## Does the frequency factor in the resonance Raman sum rule matter when I extract a homogeneous width?

**Question.** I am modelling an optically active point defect in a gate oxide. Closure over the final vibrational levels $f$ gives

$$\sum_f|\alpha_{fi}|^2=\frac{M^2}{\Gamma}\,\mathrm{Im}\,\alpha_{ii},$$

and with a common factor $\omega_S^3$ the ratio of total resonant scattering to absorption becomes $\hbar k_{\rm rad}/(2\Gamma)$. That would give me $\Gamma$ from absolute cross sections, whatever the inhomogeneous broadening. But the scattered photons have different frequencies $\omega_S$. Where exactly does the common factor enter, and how wrong is my width if I drop it?

---

**Answer.** It enters after closure, when the cross sections are summed. Dropping it lowers the ratio by three times the mean Raman shift divided by the laser photon energy, to first order. In the model below, with broad inhomogeneous broadening, that is 19.4 percent, and the uncorrected formula returns too large a width.

### Where the assumption enters

Conventions and premises:

- SI units; $\Gamma$ is an energy and the half width at half maximum of each vibronic line.
- The transition dipole $M$ is independent of the nuclear coordinates, and the light is polarised along it.
- All vibronic levels share one $\Gamma$, and the antiresonant term is dropped.
- The refractive index and the local-field factor of the host are set to 1.
- Cross sections count photons, summed over emission directions and polarisations. Scattering means light described by the amplitude $\alpha_{fi}$; emission after dephasing or relaxation in the excited state is not counted.

With energies measured from the initial level,

$$\alpha_{fi}=M^2\langle f|\,(H_e-E_L-i\Gamma)^{-1}|i\rangle,\qquad E_L=\hbar\omega_L .$$

Inserting the eigenstates $|v\rangle$ of $H_e$, with energies $E_v$, and using $\sum_f|f\rangle\langle f|=1$,

$$\sum_f|\alpha_{fi}|^2=M^4\sum_v\frac{|\langle v|i\rangle|^2}{(E_v-E_L)^2+\Gamma^2}=\frac{M^2}{\Gamma}\,\mathrm{Im}\,\alpha_{ii}.$$

No scattered frequency has appeared yet. It comes in with the cross sections:

$$\sigma_A=\frac{\omega_L}{\epsilon_0c}\,\mathrm{Im}\,\alpha_{ii},\qquad
\sigma_S=\frac{\omega_L}{6\pi\epsilon_0^2c^4}\sum_f\omega_{S,f}^3\,|\alpha_{fi}|^2 .$$

Closure applies to $\sigma_S$ if $\omega_{S,f}^3$ is replaced by $\omega_L^3$. Then

$$\frac{\sigma_S}{\sigma_A}=R_0=\frac{\hbar k_L}{2\Gamma},\qquad k_L=\frac{M^2\omega_L^3}{3\pi\epsilon_0\hbar c^3},$$

where $k_L$ is your $k_{\rm rad}$, evaluated at the laser frequency. The sum includes the elastic term $f=i$, so Raman lines have to be supplemented by the resonant Rayleigh line.

### The first correction

Let the initial level be the vibrational ground state $|0\rangle$ and let one local mode of energy $\hbar\Omega$ couple to the transition. The final level $n$ leaves a photon of energy $E_L-n\hbar\Omega$. With $r=\hbar\Omega/E_L$ and the normalised weights $p_n=|\alpha_{n0}|^2/\sum_m|\alpha_{m0}|^2$,

$$\frac{\sigma_S}{\sigma_A}=R_0F,\qquad F=\sum_n p_n(1-nr)^3=1-3r\,\bar n+\dots,\qquad \bar n=\sum_n n\,p_n .$$

The sum runs over open levels, $nr<1$. The correction is therefore set by the mean Raman shift $\bar n\hbar\Omega$, elastic line included. If you use $\Gamma_{\rm app}=\hbar k_L\sigma_A/(2\sigma_S)$, you get $\Gamma_{\rm app}=\Gamma/F$, which exceeds $\Gamma$ as soon as any Stokes line has weight.

### Inhomogeneous broadening

With $F=1$, scattering and absorption are proportional at every transition energy, so averaging both leaves their ratio at $R_0$. With the frequency factor kept, the average retains a correction, which can be found in closed form for equal mode frequencies in both electronic states:

$$H_g=\hbar\Omega\,a^\dagger a,\qquad H_e=E_{00}+\hbar\Omega\,(a^\dagger-\sqrt S)(a-\sqrt S).$$

Here $S$ is the Huang–Rhys factor and $E_{00}$ the zero-phonon energy. The resolvent is a half-sided Fourier transform:

$$\alpha_{n0}=\frac{iM^2}{\hbar}\int_0^\infty dt\,e^{(iE_L-\Gamma)t/\hbar}\,\langle n|e^{-iH_et/\hbar}|0\rangle .$$

Take a distribution of $E_{00}$ that is flat across the whole absorption profile, at fixed $E_L$. Parseval's theorem then turns the average of $|\alpha_{n0}|^2$ over $E_{00}$ into a time average, with normalised weights

$$\bar p_n=\frac{2\Gamma}{\hbar}\int_0^\infty dt\,e^{-2\Gamma t/\hbar}\,\bigl|\langle n|e^{-iH_et/\hbar}|0\rangle\bigr|^2 .$$

Under $H_e$ the state $|0\rangle$ evolves into a coherent state of amplitude $\sqrt S(1-e^{-i\Omega t})$, up to a phase. Its level populations are Poissonian with mean

$$m(t)=2S(1-\cos\Omega t).$$

Since the time average of $\cos\Omega t$ is $4\Gamma^2/[(\hbar\Omega)^2+4\Gamma^2]$,

$$\boxed{\;\bar n=\frac{2S}{1+(2\Gamma/\hbar\Omega)^2},\qquad
\frac{\langle\sigma_S\rangle}{\langle\sigma_A\rangle}\simeq\frac{\hbar k_L}{2\Gamma}\left[1-\frac{6S\,\hbar\Omega/E_L}{1+(2\Gamma/\hbar\Omega)^2}\right]\;}$$

For $\Gamma\ll\hbar\Omega$ the mean shift tends to $2S\hbar\Omega$. For $\Gamma\gg\hbar\Omega$ it falls as $S(\hbar\Omega)^3/(2\Gamma^2)$. If also $\Gamma\gg\sqrt S\,\hbar\Omega$, then $\bar n\ll1$, and since $1-\bar p_0\le\bar n$, the light is scattered mostly elastically.

The higher terms follow from the Poisson moments:

$$\bar F=\frac{2\Gamma}{\hbar}\int_0^\infty dt\,e^{-2\Gamma t/\hbar}\left[1-3rm+3r^2(m+m^2)-r^3(m+3m^2+m^3)\right].$$

This extends the sum to closed levels. Since $m\le4S$, the change is bounded by the same Poisson sum at mean $4S$, which is 9 × 10⁻²⁷ for the numbers below.

### How large is it?

For the model defect I take a laser photon energy of 2.5 eV and assume $\hbar\Omega=$ 60 meV, $S=$ 1.5 and $\Gamma=$ 10 meV. These are model parameters, not data for a particular oxide.

The first three rows have a single $E_{00}$. For them I invert $H_e-E_L-i\Gamma$ in the basis of open levels, $n=0$ to 41. The last row uses the flat distribution.

| $(E_L-E_{00})/\hbar\Omega$ | $\bar n$ | $1-3r\bar n$ | full $F$ | $\Gamma_{\rm app}$ (meV) |
|---|---:|---:|---:|---:|
| 0 | 1.41 | 0.899 | 0.905 | 11.1 |
| 1 | 2.34 | 0.831 | 0.848 | 11.8 |
| 2 | 3.23 | 0.767 | 0.796 | 12.6 |
| flat average | 2.70 | 0.806 | 0.829 | 12.1 |

Two things follow for your extraction:

1. **The ratio depends on the laser detuning.** Over the three single-site rows, $F$ falls as the laser moves up the vibronic progression. An inhomogeneous average weights these values of $F$ by absorption, so its result depends on the distribution of $E_{00}$.
2. **The linear correction overshoots.** The function $(1-x)^3$ lies above its tangent $1-3x$ for $0<x\le1$, so the full $F$ is larger than the first-order value. In the flat average, the full factor reduces the ratio by 17.1 percent, against 19.4 percent to first order.

How does the relative error of the extracted width depend on $\Gamma$ itself? The plot shows $\Gamma_{\rm app}/\Gamma$ for the flat average, with the full factor and with its first-order form, at $E_L=$ 2.5 eV, $\hbar\Omega=$ 60 meV and $S=$ 1.5. The error is largest for narrow lines, where the first-order curve lies visibly too high, and both curves fall towards 1 once $2\Gamma$ exceeds $\hbar\Omega$.

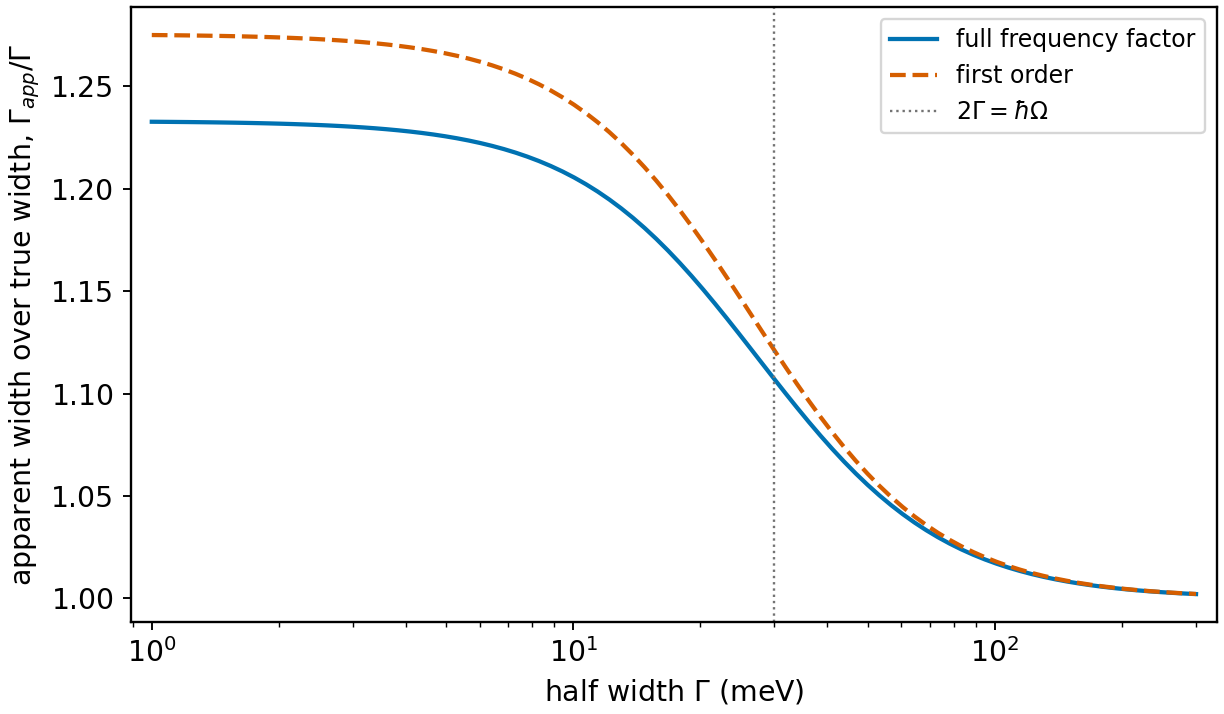

If you resolve the scattered spectrum, you can avoid the correction altogether: divide each line's photon count by its own $\omega_{S,f}^3$, multiply by $\omega_L^3$, and then add the lines, including the elastic one. That restores $\sum_f|\alpha_{fi}|^2$. Under the premises above, the ratio is then $\hbar k_L/(2\Gamma)$ for any distribution of $E_{00}$.